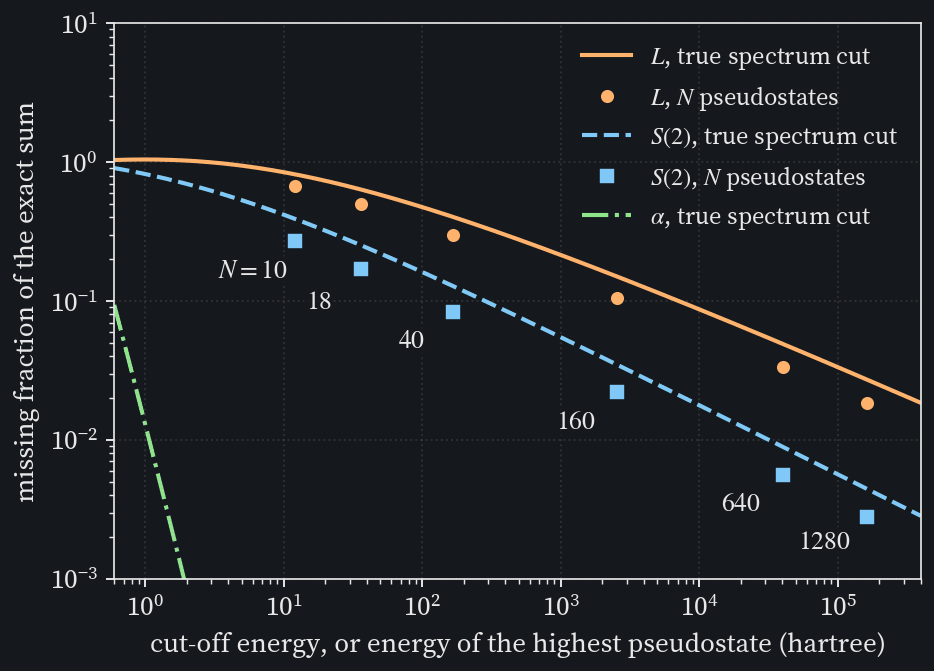

**1. An electric field shifts hydrogen's ground level in proportion to its polarizability $\alpha$. The Lamb shift, seen in spectroscopy, involves the Bethe logarithm $L/S(2)$. For excitation energies $\omega$ with oscillator strengths $f$, $\alpha=\sum f/\omega^2$, $S(2)=\sum f\omega^2$ and $L=\sum f\omega^2\ln\omega$. How much of $L$ has been collected when $\alpha$ is 99.9% complete?**

Follow the green curve to the bottom edge, then go straight up to the orange one. Essentially nothing has been collected: the two measurements draw on different parts of the same spectrum.

**2. How can more than all of $L$ be missing at the far left?**

Below 1 hartree, $\ln\omega$ is negative. The part kept is therefore negative, and the part still missing must exceed the total.

**3. What does the dashed line say about $f$ at high energy?**

Compare its heights at $10^3$ and $10^5$ hartree. They differ by a factor of about ten, so the missing part falls as $\omega^{-1/2}$. Differentiating gives $\omega^2\,df/d\omega\propto\omega^{-3/2}$, hence $df/d\omega\propto\omega^{-7/2}$. For $\alpha$, the same tail leaves a missing part falling as $\omega^{-9/2}$.

This is the nonrelativistic dipole model. The right end of the axis lies beyond the electron's rest energy, about $1.9\times10^4$ hartree, where the model no longer describes a real atom.

**4. A calculation replaces the spectrum by $N$ pseudostates, built from polynomials times one exponential. From $N=2$ on, this basis gives $\alpha$ exactly. Would agreement with a measured field shift vouch for its Bethe logarithm?**

No. At $N=10$, the circle shows about 0.67 of $L$ missing and the square about 0.27 of $S(2)$. The calculated ratio is then

$$\frac{1-0.67}{1-0.27}\approx0.45$$

of the exact Bethe logarithm, although $\alpha$ is perfect. Now follow the circles to the first one below the $10^{-1}$ line: its label tells you how many states this basis needs, among the sizes drawn, to capture nine-tenths of $L$.